Dear colleague,

The ridge slopes in your multiple-quantum (MQMAS) and satellite-transition (STMAS) magic-angle spinning spectra, and the scale of their isotropic axis, follow from the way the second-order quadrupolar shift of a level depends on its magnetic quantum number $m$. I derive that dependence, average it over the rotation of the sample, and then form the ratios you need.

## Premises

1. The spin $I$ is half-integer and at least $3/2$. The spins do not interact with one another and do not relax. All energies are divided by $h$. I abbreviate $\Lambda=I(I+1)$ and $L=\Lambda-3/4$.

2. The field lies along $z$ and the gyromagnetic ratio is positive. The Zeeman term is $-\nu_0(1+\delta_{\rm CS})I_z$, where $\nu_0>0$ is the Larmor frequency of your reference and $\delta_{\rm CS}$ is the chemical shift, taken as isotropic.

3. The electric field gradient $V$ is a symmetric, traceless tensor fixed in the crystallite. With $V_{33}$ its principal value of largest magnitude, $v=V/V_{33}$ has principal values $-(1-\eta)/2$, $-(1+\eta)/2$ and $1$, which defines the asymmetry $\eta$. For a nuclear quadrupole moment $Q$ the coupling is

$$H_Q=2\kappa\sum_{i,j}v_{ij}I_iI_j,\qquad \kappa=\frac{C_Q}{4I(2I-1)},\qquad C_Q=\frac{eQV_{33}}{h}.$$

4. The sample turns at the frequency $\nu_r$ about an axis inclined at $\theta$ to the field. The matrix elements of $H_Q$, the offset $\nu_0\delta_{\rm CS}$ and $\nu_r$ are all small compared with $\nu_0$. I keep frequencies through second order in these small quantities, and the spin states follow the rotation adiabatically.

5. Pulses are instantaneous. The evolution time $t_1$ and the detection time $t_2$ are whole numbers of rotor periods. Such sampling fixes frequencies modulo $\nu_r$, so I take each spectrum to lie in a known window narrower than $\nu_r$.

6. The crystallites are randomly oriented, and all contribute to the signal with the same amplitude.

## The level shifts at a fixed orientation

Insert $I_\pm=I_x\pm iI_y$ in $H_Q$ and use $v_{xx}+v_{yy}=-v_{zz}$. The terms then sort themselves by the change of $m$ that they cause:

$$H_Q=\kappa\,v_{zz}(3I_z^2-\Lambda)+\kappa\left[w_1^*(I_zI_++I_+I_z)+w_2^*I_+^2+\text{h.c.}\right],$$

$$w_1=v_{xz}+iv_{yz},\qquad w_2=\tfrac12(v_{xx}-v_{yy})+iv_{xy},$$

where h.c. is the Hermitian conjugate. The diagonal part gives the first-order shift,

$$E_m^{(1)}=\kappa\,v_{zz}(3m^2-\Lambda).\tag{1}$$

It is even in $m$, so it cancels from the frequency of a symmetric transition $m\leftrightarrow-m$ at any orientation.

In second-order perturbation theory, level $m$ receives from each level $m+k$ the squared matrix element divided by the Zeeman energy difference, which is $k\nu_0$. The chemical shift in this denominator would contribute at third order and is dropped by premise 4. From $|\langle m\pm1|I_\pm|m\rangle|^2=\Lambda-m(m\pm1)$, the terms with $k=\pm1$ give $\kappa^2|w_1|^2/\nu_0$ times

$$(2m+1)^2[\Lambda-m(m+1)]-(2m-1)^2[\Lambda-m(m-1)]=2m(4\Lambda-8m^2-1).$$

The terms with $k=\pm2$ give $\kappa^2|w_2|^2/\nu_0$ times

$$\begin{aligned}&\tfrac12[\Lambda-m(m+1)][\Lambda-(m+1)(m+2)]\\&\quad-\tfrac12[\Lambda-m(m-1)][\Lambda-(m-1)(m-2)]=-2m(2\Lambda-2m^2-1).\end{aligned}$$

These expressions hold for the outer levels too, because a ladder factor vanishes whenever a step would leave the range $-I\le m\le I$. Their sum is

$$E_m^{(2)}=\frac{2\kappa^2m}{\nu_0}\left[|w_1|^2(4\Lambda-8m^2-1)-|w_2|^2(2\Lambda-2m^2-1)\right].\tag{2}$$

This shift is odd in $m$, so it survives in the symmetric transitions.

## Separation into ranks

Let $\mathbf b$ be the unit vector along the field, seen from the crystallite, and define

$$u=\mathbf b\cdot v\,\mathbf b,\qquad s=\mathbf b\cdot v^2\,\mathbf b,\qquad N=\operatorname{tr}v^2=\tfrac12(3+\eta^2).$$

In laboratory components $u=v_{zz}$, $s=u^2+|w_1|^2$ and $N=\tfrac32u^2+2|w_1|^2+2|w_2|^2$. Solving for the two moduli gives

$$|w_1|^2=s-u^2,\qquad |w_2|^2=\tfrac12N-s+\tfrac14u^2.$$

A function of $\mathbf b$ has rank $l$ if it is the value on the unit sphere of a homogeneous polynomial of degree $l$ with zero Laplacian, that is, a combination of spherical harmonics of degree $l$. A traceless quadratic form has rank 2. This applies to $u$ and to

$$A_2=s-\tfrac13N.$$

To decompose $u^2$, extend $u$, $s$ and $A_2$ to quadratic forms in a vector of length $r$. Then

$$\nabla^2u^2=8s=8A_2+\tfrac83Nr^2,\qquad \nabla^2(r^2A_2)=14A_2,\qquad \nabla^2r^4=20r^2.$$

The combination $u^2-\tfrac47r^2A_2-\tfrac2{15}Nr^4$ therefore has zero Laplacian, and on the unit sphere

$$A_4=u^2-\tfrac47A_2-\tfrac2{15}N$$

has rank 4. Eliminating $s$ and $u^2$ yields

$$|w_1|^2=\tfrac15N+\tfrac37A_2-A_4,\qquad |w_2|^2=\tfrac15N-\tfrac67A_2+\tfrac14A_4.$$

Put these into (2) and collect the coefficients of $N$, $A_2$ and $A_4$:

$$E_m^{(2)}=\frac{\kappa^2}{\nu_0}\left[\tfrac45Nf_0(m)+\tfrac67A_2f_2(m)-\tfrac12A_4f_4(m)\right],\tag{3}$$

$$\begin{aligned}f_0(m)&=m(\Lambda-3m^2),\\ f_2(m)&=m(8\Lambda-12m^2-3),\\ f_4(m)&=m(18\Lambda-34m^2-5).\end{aligned}$$

Each rank is thus a function of orientation multiplied by a function of $I$ and $m$. The rank-4 shifts of the levels go as $m[18I(I+1)-34m^2-5]$, whatever the value of $\eta$.

## What spinning leaves

In adiabatic motion each level accumulates the phase $-2\pi\int E_m\,dt$. The eigenstates differ from $|m\rangle$ by admixtures of order $\kappa/\nu_0$, so the additional geometric phase grows at a rate of order $\nu_r\kappa^2/\nu_0^2$, which is of third order and is dropped. Over whole rotor periods the phase is then set by the mean energy $\bar E_m$.

Seen from the crystallite, $\mathbf b$ runs uniformly round a cone of half-angle $\theta$ about the rotor axis $\mathbf n$. Expand a function $A_l$ of rank $l$ in spherical harmonics with $\mathbf n$ as the pole. The average over the azimuth removes every term except the axially symmetric one. That term is proportional to the Legendre polynomial $P_l(\cos\theta)$, and at the pole, where the other terms vanish, it equals $A_l(\mathbf n)$. Hence

$$\overline{A_l(\mathbf b)}=P_l(\cos\theta)\,A_l(\mathbf n).$$

Here $P_2(x)=(3x^2-1)/2$ and $P_4(x)=(35x^4-30x^2+3)/8$. At the magic angle, $\cos^2\theta=1/3$, we have $P_2=0$ and $P_4=-7/18$. The first-order shift (1) and the rank-2 part of (3) average to zero, while the rank-4 part remains. Since $P_4$ is not zero where $P_2$ is, no single angle removes both ranks. The mean levels at the magic angle are

$$\bar E_m=-\nu_0(1+\delta_{\rm CS})m+\frac{\kappa^2}{\nu_0}\left[\tfrac45Nf_0(m)+\tfrac7{36}A_4(\mathbf n)f_4(m)\right].\tag{4}$$

For a pair of levels $m>m'$, put $p=m-m'$ and define the frequency offset as $\bar E_{m'}-\bar E_m-p\nu_0$. With this sign a positive chemical shift gives a positive offset.

You detect the central transition, $m=1/2$ and $m'=-1/2$, whose offset I call $\nu_2$. Because $f_0(1/2)=L/2$ and $f_4(1/2)=9L$, equation (4) gives

$$\nu_2=\nu_0(\delta_{\rm CS}+\delta_{\rm QIS})+D,\qquad D=-\frac{7L\kappa^2}{2\nu_0}A_4(\mathbf n).\tag{5}$$

The quadrupole-induced shift of the central transition is

$$\delta_{\rm QIS}=-\frac{4NL\kappa^2}{5\nu_0^2}=-\frac{3L}{40\,I^2(2I-1)^2}\,\frac{P_Q^2}{\nu_0^2},\qquad P_Q=|C_Q|\sqrt{1+\eta^2/3}.\tag{6}$$

It is negative for any nonzero coupling. All dependence on orientation is contained in $D$.

## The refocusing ratios

Let $\nu_1$ be the offset of the pair $(m,m')$ whose coherence evolves during $t_1$. By (4) it consists of the same three terms as $\nu_2$, with different weights:

$$\nu_1=p\,\nu_0\delta_{\rm CS}+R_0\,\nu_0\delta_{\rm QIS}+R_4D,\qquad R_l=\frac{f_l(m)-f_l(m')}{2f_l(1/2)}.\tag{7}$$

To evaluate the weights, write

$$f_0(m)=Lm-3m(m^2-\tfrac14),\qquad f_4(m)=18Lm-34m(m^2-\tfrac14).$$

The same cubic appears in both, so a single number $g$ fixes both ratios:

$$R_0=p-3g,\qquad R_4=p-\tfrac{17}{9}g,\qquad g=\frac{m(m^2-\frac14)-m'(m'^2-\frac14)}{L}.\tag{8}$$

The cubic vanishes at $m=\pm1/2$ and equals $\pm3$ at $m=\pm3/2$. Triple-quantum coherence, $(3/2,-3/2)$, thus has $p=3$ and $g=6/L$. The inner satellites, $(3/2,1/2)$ and $(-1/2,-3/2)$, both have $p=1$ and $g=3/L$. The result is

$$R_4^{\rm 3Q}=3-\frac{34}{3L},\qquad R_4^{\rm ST}=1-\frac{17}{3L}=\frac{R_4^{\rm 3Q}-1}{2}.\tag{9}$$

| $I$ | $L$ | $R_4^{\rm 3Q}$ | $R_4^{\rm ST}$ |
|---|---|---|---|
| $3/2$ | $3$ | $-7/9$ | $-8/9$ |
| $5/2$ | $8$ | $19/12$ | $7/24$ |
| $7/2$ | $15$ | $101/45$ | $28/45$ |
| $9/2$ | $24$ | $91/36$ | $55/72$ |

From one crystallite to the next, $\nu_2$ changes by some amount of $D$ and $\nu_1$ by $R_4$ times that amount. The powder pattern of one site therefore lies on a straight ridge of slope $d\nu_1/d\nu_2=R_4$, with both axes in hertz. The slope is independent of $C_Q$, $\eta$ and the field.

The same number locates the echo. In the frame rotating at $\nu_0$, the density-matrix element $\rho_{mm'}$ evolves as $e^{2\pi i\nu_1t_1}$, and $\rho_{m'm}$ as its complex conjugate. Label these choices $\sigma=+1$ and $\sigma=-1$. After transfer to $\rho_{1/2,-1/2}$ the signal is

$$S(t_1,t_2)\propto\left\langle e^{2\pi i(\sigma\nu_1t_1+\nu_2t_2)}\right\rangle,$$

where the brackets denote the powder average. The orientation enters the phase through $2\pi D(\sigma R_4t_1+t_2)$. This vanishes for all crystallites at a positive detection time if

$$\sigma=-\operatorname{sign}R_4,\qquad t_2=|R_4|\,t_1.$$

For triple-quantum coherence and for the inner satellites, equation (9) therefore requires you to keep the sign of the coherence order in the transfer if $I=3/2$, and to reverse it if $I\ge5/2$.

The two experiments differ in their response to an error $\varepsilon$ in the spinning angle, measured in radians. To first order in $\varepsilon$, $P_2(\cos\theta)=-\sqrt2\,\varepsilon$. Equation (1) then adds $\pm6\sqrt2\,\kappa\,u(\mathbf n)\,\varepsilon$ to the two inner satellites and nothing to the triple-quantum frequency. This term has rank 2, so it is not proportional to $D$ and the STMAS echo does not refocus it.

## The isotropic axis

Return to the magic angle. After the Fourier transform in $t_2$, multiply your data by $e^{-2\pi i\sigma R_4\nu_2t_1}$. This shear replaces $\nu_1$ by $\nu_1-R_4\nu_2$, from which $D$ cancels. Equations (5), (7) and (8) give

$$\nu_1-R_4\nu_2=(p-R_4)\nu_0\delta_{\rm CS}+(R_0-R_4)\nu_0\delta_{\rm QIS}=\frac{g\nu_0}{9}\left(17\,\delta_{\rm CS}-10\,\delta_{\rm QIS}\right).$$

The ppm scale of this axis needs a convention. I choose the one in which the chemical shift enters with unit coefficient, so I divide by $(p-R_4)\nu_0=17g\nu_0/9$:

$$\boxed{\;\delta_{\rm iso}=\frac{\nu_1-R_4\nu_2}{(p-R_4)\,\nu_0}=\delta_{\rm CS}-\frac{10}{17}\,\delta_{\rm QIS}\;}\tag{10}$$

The factor $g$ has cancelled. On this scale the result is the same for every half-integer spin from $3/2$ upward and for every coherence with $g\ne0$, which includes both of your experiments. If you divide by $p\nu_0$ instead, both coefficients are multiplied by $(p-R_4)/p$.

A function of rank 4 has zero mean over the sphere. By premise 6 and equation (5), the centre of gravity of a ridge on the axis $\delta_2=\nu_2/\nu_0$ is thus $\delta_G=\delta_{\rm CS}+\delta_{\rm QIS}$. Together with (10) this gives

$$\delta_{\rm CS}=\frac{17\,\delta_{\rm iso}+10\,\delta_G}{27},\qquad \delta_{\rm QIS}=\frac{17}{27}\,(\delta_G-\delta_{\rm iso}).\tag{11}$$

Equation (6) then yields $P_Q$. The two positions determine this combination of $C_Q$ and $\eta$, and not the two separately.

## A numerical illustration

Consider triple-quantum MAS of $^{27}\mathrm{Al}$, with $I=5/2$ taken as given, in a powder of a model aluminium oxide gate dielectric with two sites, A and B. I assume $\nu_0$ = 150 MHz, $\nu_r$ = 20 kHz, $\eta$ = 0 at both sites, and the chemical shifts and couplings in the table below. The results belong to this model and not to a measured oxide.

For $\eta=0$, $A_4(\mathbf n)$ is axially symmetric and hence proportional to $P_4(\cos\beta)$, where $\beta$ is the angle between the rotor axis and the symmetry axis of the gradient. At $\beta=0$ we have $u=s=1$ and $N=3/2$, which fixes $A_4=\tfrac{18}{35}P_4(\cos\beta)$. Equations (5) and (6) reduce to

$$\delta_2=\delta_{\rm CS}+\delta_{\rm QIS}\left[1+\tfrac32P_4(\cos\beta)\right].$$

Since $P_4$ ranges from $-3/7$ to $1$, each line extends from $\delta_{\rm CS}+\tfrac52\delta_{\rm QIS}$ up to $\delta_{\rm CS}+\tfrac5{14}\delta_{\rm QIS}$.

| Quantity | Site A | Site B |
|---|---|---|
| $\delta_{\rm CS}$ in ppm (assumed) | 60 | 50 |
| $C_Q$ in MHz (assumed) | 6 | 3 |
| $\delta_{\rm QIS}$ in ppm | -9.6 | -2.4 |
| Lower edge in ppm | 36.0 | 44.0 |
| Upper edge in ppm | 56.6 | 49.1 |
| $\delta_G$ in ppm | 50.4 | 47.6 |
| $\delta_{\rm iso}$ in ppm | 65.6 | 51.4 |

In the one-dimensional spectrum, line B lies wholly inside line A. In the two-dimensional spectrum both become ridges of slope $19/12$, and that of A spans 3.09 kHz in $\nu_2$ and 4.89 kHz in $\nu_1$. An evolution of 12 rotor periods, or 0.60 ms, is refocused 19 periods into the detection, at 0.95 ms.

After the shear each ridge has a single value of $\delta_{\rm iso}$. The two values differ by 14.2 ppm, which is 3.02 kHz on the axis $\nu_1-R_4\nu_2$. Reading $\delta_G$ and $\delta_{\rm iso}$ for site A and applying (11) and (6), you recover $\delta_{\rm CS}$ = 60.0 ppm and $P_Q$ = 6.00 MHz.

Why does the isotropic axis separate two sites that overlap in the one-dimensional spectrum? The plot follows $\delta_2$ and $\delta_{\rm iso}$ against the crystallite angle $\beta$ for the two sites of the table, at $\nu_0$ = 150 MHz and $\eta$ = 0. The detected shift $\delta_2$ varies with $P_4(\cos\beta)$, and the range swept by A contains that of B, whereas the shear cancels this variation and puts every crystallite at 65.6 ppm for A and at 51.4 ppm for B.

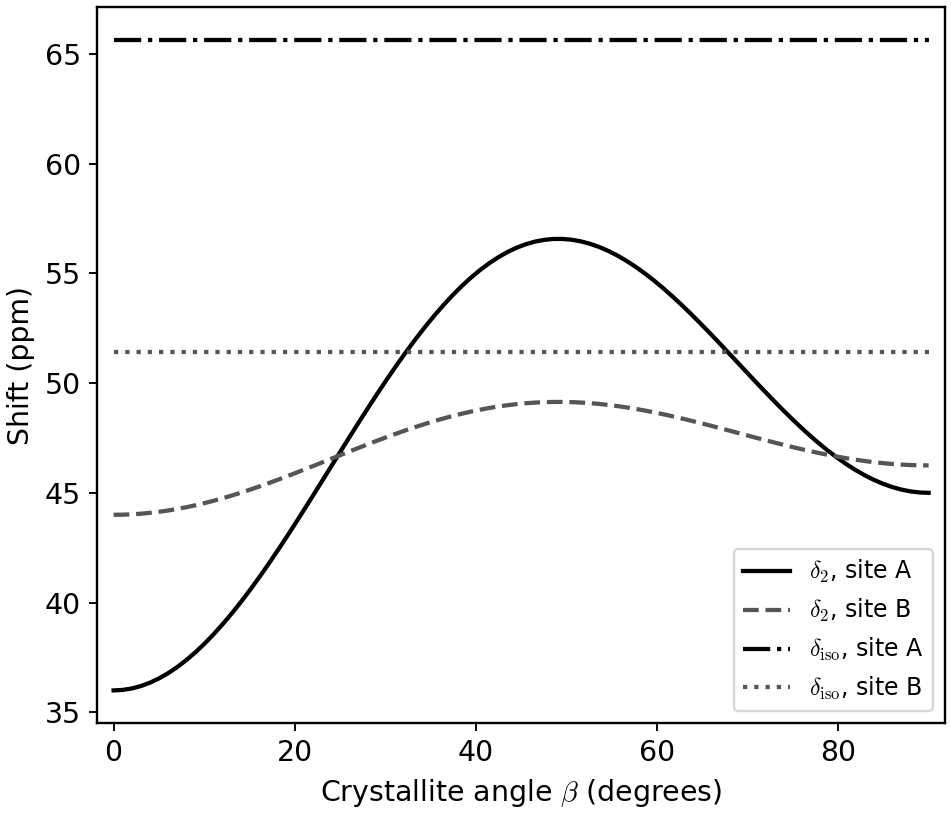

